# Inferring accelerator coverage and growth rates from a via's incubation time

A copper via has been pretreated with a disulfide accelerator and is being filled from its floor. Its floor speeds up, then settles to a constant speed. Three readings of that record determine the starting coverage and both constants of the growth law. Cover the text below each **Predict** prompt until you have written down your own answer.

## The readings

The via is a cylinder of radius $R=$ 1000 nm, taken as exactly known. The readings were made up for this exercise and rounded as data are. Their standard errors are taken as independent.

| Reading | Symbol | Value | Standard error |
|---|---|---|---|
| Floor rise when the speed stops increasing | $h_s$ | 9500 nm | 100 nm |
| Time taken for that rise, the incubation time | $t_s$ | 4300 s | 60 s |
| Constant floor speed afterwards | $u_s$ | 5.00 nm/s | 0.05 nm/s |

A fourth reading is held back for a check: at 2000 s the floor had risen 2350 nm, with a standard error of 50 nm.

## The model

Let $q$ be the accelerator coverage of the floor as a fraction of saturation, so that $q=1$ is a full floor. The premises are:

1. Floor and wall both start at the unknown coverage $q_0$, with $0<q_0<1$.
2. The floor stays flat, and its coverage stays uniform.
3. The wall holds accelerator but does not plate, so $R$ is constant.
4. Until saturation, accelerator is neither buried, lost nor supplied by the solution. The rising floor collects what it meets on the wall.
5. The floor rises at speed $v_0+v_1q$, with constants $v_0\ge 0$ and $v_1>0$.
6. After saturation, surplus accelerator leaves the floor and $q$ stays at 1.
7. The via is deeper than $h_s$.

The unknowns are $q_0$, $v_0$ and $v_1$.

**Predict.** The floor rises by $dh$. How much does its coverage change?

The floor sweeps a wall strip of area $2\pi R\,dh$ at coverage $q_0$ and gathers its accelerator on an area $\pi R^2$. Conservation gives

$$\pi R^2\,dq=2\pi R\,q_0\,dh,\qquad q=q_0\left(1+\frac{2h}{R}\right).$$

Setting $q=1$ gives the rise at saturation:

$$h_s=\frac{R(1-q_0)}{2q_0}.$$

## Step 1: coverage from a height

**Predict.** Which of the three readings are needed to find $q_0$?

The rise $h_s$ is enough, since $R$ is known. Solving the last equation,

$$q_0=\frac{R}{R+2h_s}.$$

The readings give $q_0=$ 5 percent. The growth law has not entered this step, so neither the time nor the speed affects the answer.

## Step 2: the incubation time

Combine the sweeping rule with the growth law:

$$\frac{dq}{dt}=\frac{2q_0}{R}\,(v_0+v_1q).$$

**Predict.** Separate the variables and integrate from $q_0$ to 1. What is $t_s$?

$$t_s=\frac{R}{2q_0}\int_{q_0}^{1}\frac{dq}{v_0+v_1q}
=\frac{R}{2v_1q_0}\ln\frac{v_0+v_1}{v_0+v_1q_0}.$$

This is the incubation time for bottom-up growth by swept-up accelerator. To invert it, name the speeds at the two ends:

$$u_0=v_0+v_1q_0,\qquad u_s=v_0+v_1.$$

Their difference is $u_s-u_0=v_1(1-q_0)$, and the saturation rise gives $R/(2q_0)=h_s/(1-q_0)$. Hence

$$t_s=\frac{h_s}{u_s-u_0}\ln\frac{u_s}{u_0}.$$

The mean speed $h_s/t_s$ is therefore the logarithmic mean of the initial and final speeds.

## Step 3: the initial speed

Define two pure numbers, the speed ratio $x=u_0/u_s$ and the measured ratio $m=h_s/(u_st_s)$. The time equation becomes

$$m=L(x),\qquad L(x)=\frac{1-x}{\ln(1/x)},\qquad 0<x<1.$$

The readings give $m=$ 0.442.

**Predict.** Could two different values of $x$ fit the same $m$?

Differentiate the logarithm of $L$:

$$\frac{d\ln L}{dx}=\frac{1}{x\ln(1/x)}-\frac{1}{1-x}.$$

This is positive if $1-x>x\ln(1/x)$. Division by $x$ turns the condition into $y-1>\ln y$ with $y=1/x$, which holds for every $y>1$. Since $L$ rises from 0 to 1 across the interval, each $m$ between 0 and 1 has one solution.

To find it by hand, rewrite the equation as

$$x=e^{-(1-x)/m}$$

and iterate from $x=0$. The right side increases with $x$ and is positive at the start, so the iterates increase. They cannot pass the solution, because a value below it is mapped to another value below it. They therefore converge to it. The first three are 0.104, 0.132 and 0.140; the limit is $x=$ 0.144. The initial speed is thus $u_0=$ 0.721 nm/s.

## Step 4: the two growth constants

**Predict.** You know $q_0$, $u_0$ and $u_s$. How do you separate $v_0$ from $v_1$?

The growth law is a straight line in $q$, and you know two points on it. Its slope and intercept are

$$v_1=\frac{u_s(1-x)}{1-q_0},\qquad
v_0=u_s-v_1=\frac{u_s(x-q_0)}{1-q_0}.$$

The results are $v_1=$ 4.50 nm/s and $v_0=$ 0.496 nm/s. The premise $v_0\ge0$ requires $x\ge q_0$, which these values satisfy.

## Step 5: carry the errors through

Small errors are propagated to first order. Start with the coverage:

$$dq_0=-q_0(1-q_0)\frac{dh_s}{h_s}.$$

Its standard error is 0.050 percentage points.

For the speed ratio, $d\ln m=d\ln h_s-d\ln t_s-d\ln u_s$. Dividing by the derivative found in Step 3 gives

$$dx=G\,d\ln m,\qquad
G=\left[\frac{1}{x\ln(1/x)}-\frac{1}{1-x}\right]^{-1}.$$

Here $G=$ 0.414.

**Predict.** The rise $h_s$ enters both $x$ and $q_0$. Do you square its two contributions separately, or add them first?

Add them first, because one reading error causes both. Differentiating $v_0$ gives

$$dv_0=A_h\frac{dh_s}{h_s}+A_t\frac{dt_s}{t_s}+A_u\frac{du_s}{u_s},$$

with

$$A_h=\frac{u_s[G+q_0(1-x)]}{1-q_0},\quad
A_t=-\frac{u_sG}{1-q_0},\quad
A_u=v_0-\frac{u_sG}{1-q_0}.$$

Both parts of $A_h$ are positive: a rise read too high makes $x$ too large and $q_0$ too small, and each raises $v_0$.

For the other constant, $v_1=u_s-v_0$ gives

$$dv_1=-A_h\frac{dh_s}{h_s}-A_t\frac{dt_s}{t_s}+(u_s-A_u)\frac{du_s}{u_s}.$$

Since the reading errors are independent, the three terms in each line are now squared and summed. For example,

$$\sigma_{v_0}^2=\left(A_h\frac{\sigma_h}{h_s}\right)^2+\left(A_t\frac{\sigma_t}{t_s}\right)^2+\left(A_u\frac{\sigma_u}{u_s}\right)^2.$$

**Predict.** Which reading limits $v_0$, and which limits $v_1$?

| Source of error | Size of its term in $v_0$ (nm/s) | Size of its term in $v_1$ (nm/s) |
|---|---|---|
| Rise $h_s$ | 0.0253 | 0.0253 |
| Time $t_s$ | 0.0304 | 0.0304 |
| Final speed $u_s$ | 0.0169 | 0.0669 |
| Combined | 0.0430 | 0.0777 |

The time reading contributes most to the error of $v_0$; the final speed contributes most to that of $v_1$. The relative errors are 8.7 percent for $v_0$ and 1.7 percent for $v_1$.

## Step 6: test the fit with the unused reading

Three readings fixed three unknowns, so their exact fit tests only the conditions $m<1$ and $v_0\ge0$. The held-back height provides a further test.

**Predict.** Before saturation, does the height grow linearly, quadratically or exponentially?

Insert $q=q_0(1+2h/R)$ into the growth law:

$$\frac{dh}{dt}=u_0+kh,\qquad k=\frac{2q_0v_1}{R}.$$

With $h=0$ at $t=0$, the solution is

$$h(t)=\frac{u_0}{k}\left(e^{kt}-1\right),\qquad 0\le t\le t_s.$$

At 2000 s it predicts 2340 nm. The reading differs from this by less than its standard error. A constant speed from the start to $h_s$ would instead predict 4420 nm, which misses the reading by more than ten standard errors.

Time $t$ runs from 0 to $t_s=$ 4300 s in the plot of the floor rise $h$, with $R=$ 1000 nm and with $q_0$, $v_0$ and $v_1$ fixed at their inferred values. The exponential solution and the constant-speed line meet at the start and at saturation, but in between the exponential runs lower. The held-back reading lies close to the exponential and far below the line.

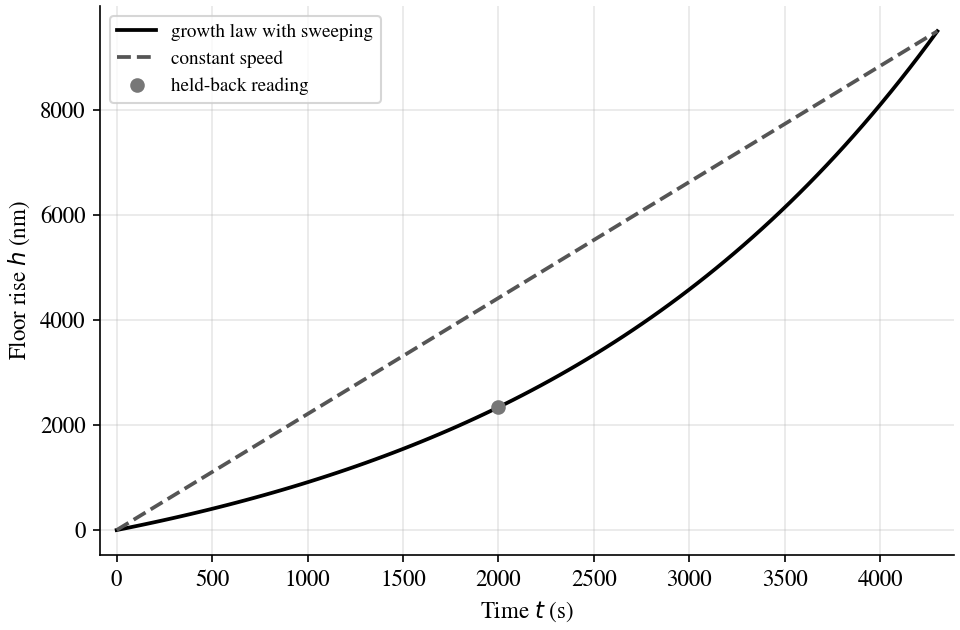

## Step 7: examine the wall premise

**Predict.** Could the still wall be explained by its low coverage, with floor and wall obeying the same growth law?

Suppose the wall kept coverage $q_0$ and obeyed that law. It would advance at $u_0$ and cover a distance $u_0t_s=$ 3100 nm in the recorded incubation time $t_s$. This exceeds the radius, so the via would close before $t_s$, whereas the record shows the floor still rising then. With the inferred constants, the still wall is therefore a separate premise: the growth law belongs to the floor, and something else must hold back plating on the wall.

## The inferred parameters

| Parameter | Inferred value | Standard error |
|---|---|---|
| Initial coverage $q_0$ | 5 percent | 0.050 percentage points |
| Growth speed at zero coverage $v_0$ | 0.496 nm/s | 0.043 nm/s |
| Added speed at full coverage $v_1$ | 4.50 nm/s | 0.078 nm/s |

## One more prediction

A second via has the same $R$, $v_0$ and $v_1$, but twice the initial coverage. Is its incubation time half as long, longer than half, or shorter than half?

**Answer.** It is shorter than half. Doubling $q_0$ halves the factor $R/(2v_1q_0)$ and also raises the initial speed, which reduces the logarithm. The new time is 1850 s, compared with 4300 s for the first via.